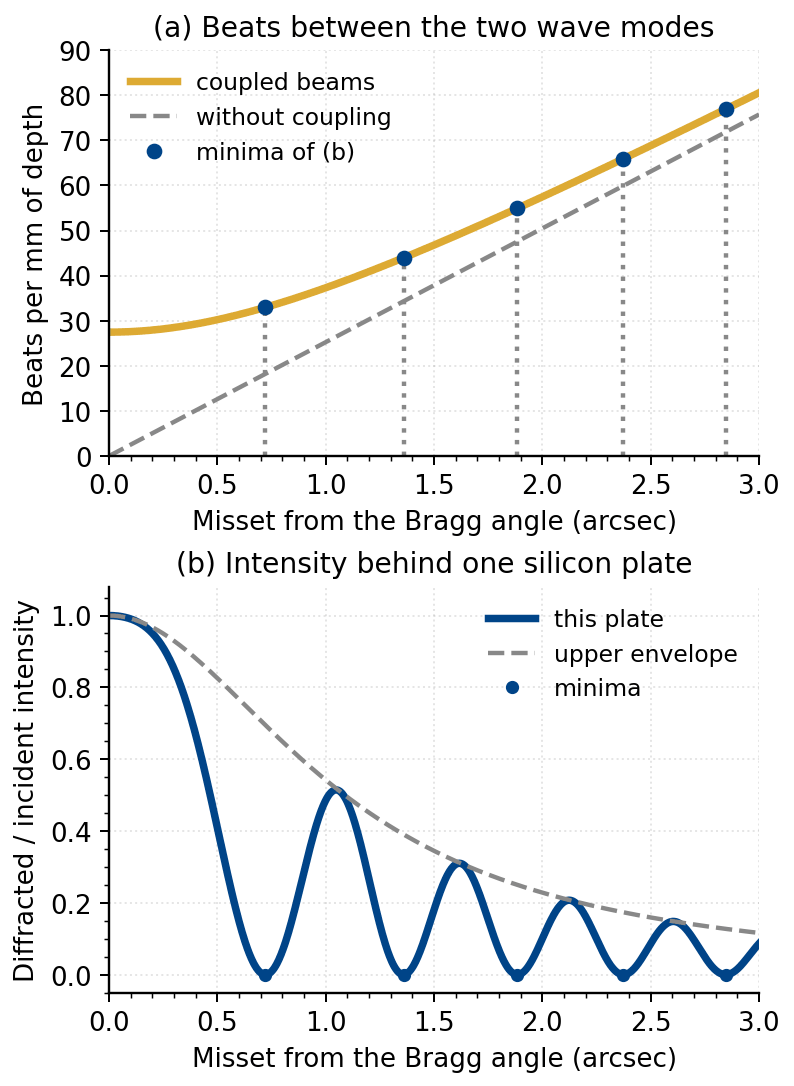

A perfect silicon plate is turned slightly away from the Bragg angle in an X-ray beam of a single wavelength. The curves are calculated for an ideal plate that absorbs nothing. Inside it, the X-rays travel as two wave modes that drift in and out of step with depth; one full drift is one beat. The diffracted beam vanishes when the modes leave the plate exactly in step, after a whole number of beats.

**Task.** Label each of the five minima in (b) with its number of beats through the plate. How thick is the plate?

**Line of reasoning**

1. The number of beats in the plate is the height of the yellow curve in (a) times the thickness $t$. At each blue dot this product must be a whole number.

2. The yellow curve rises steadily and the dots mark every minimum, so from one dot to the next the plate gains exactly one beat. Read the heights of the first and last dots and divide their difference by the four steps between them. Each step is about 11 beats per mm, so
$$t\approx\frac{1}{11\ \text{mm}^{-1}}\approx 0.09\ \text{mm}.$$

3. Now divide the height of the first dot by 11. The result fixes its label, and the others follow: from left to right, the minima are numbers **3, 4, 5, 6 and 7**.

4. Where are 1 and 2? Look at the left end of the yellow curve. Even at the exact Bragg angle, the coupling between the beams keeps the beat rate well above zero. Dividing that height by 11 gives about two and a half beats already in the plate, and turning it only adds more. No angle can bring this plate back to two beats or one.

5. The half beat can be checked in (b). Two and a half beats leave the modes exactly out of step, which at the Bragg angle sends all the intensity into the diffracted beam. See where the blue curve starts.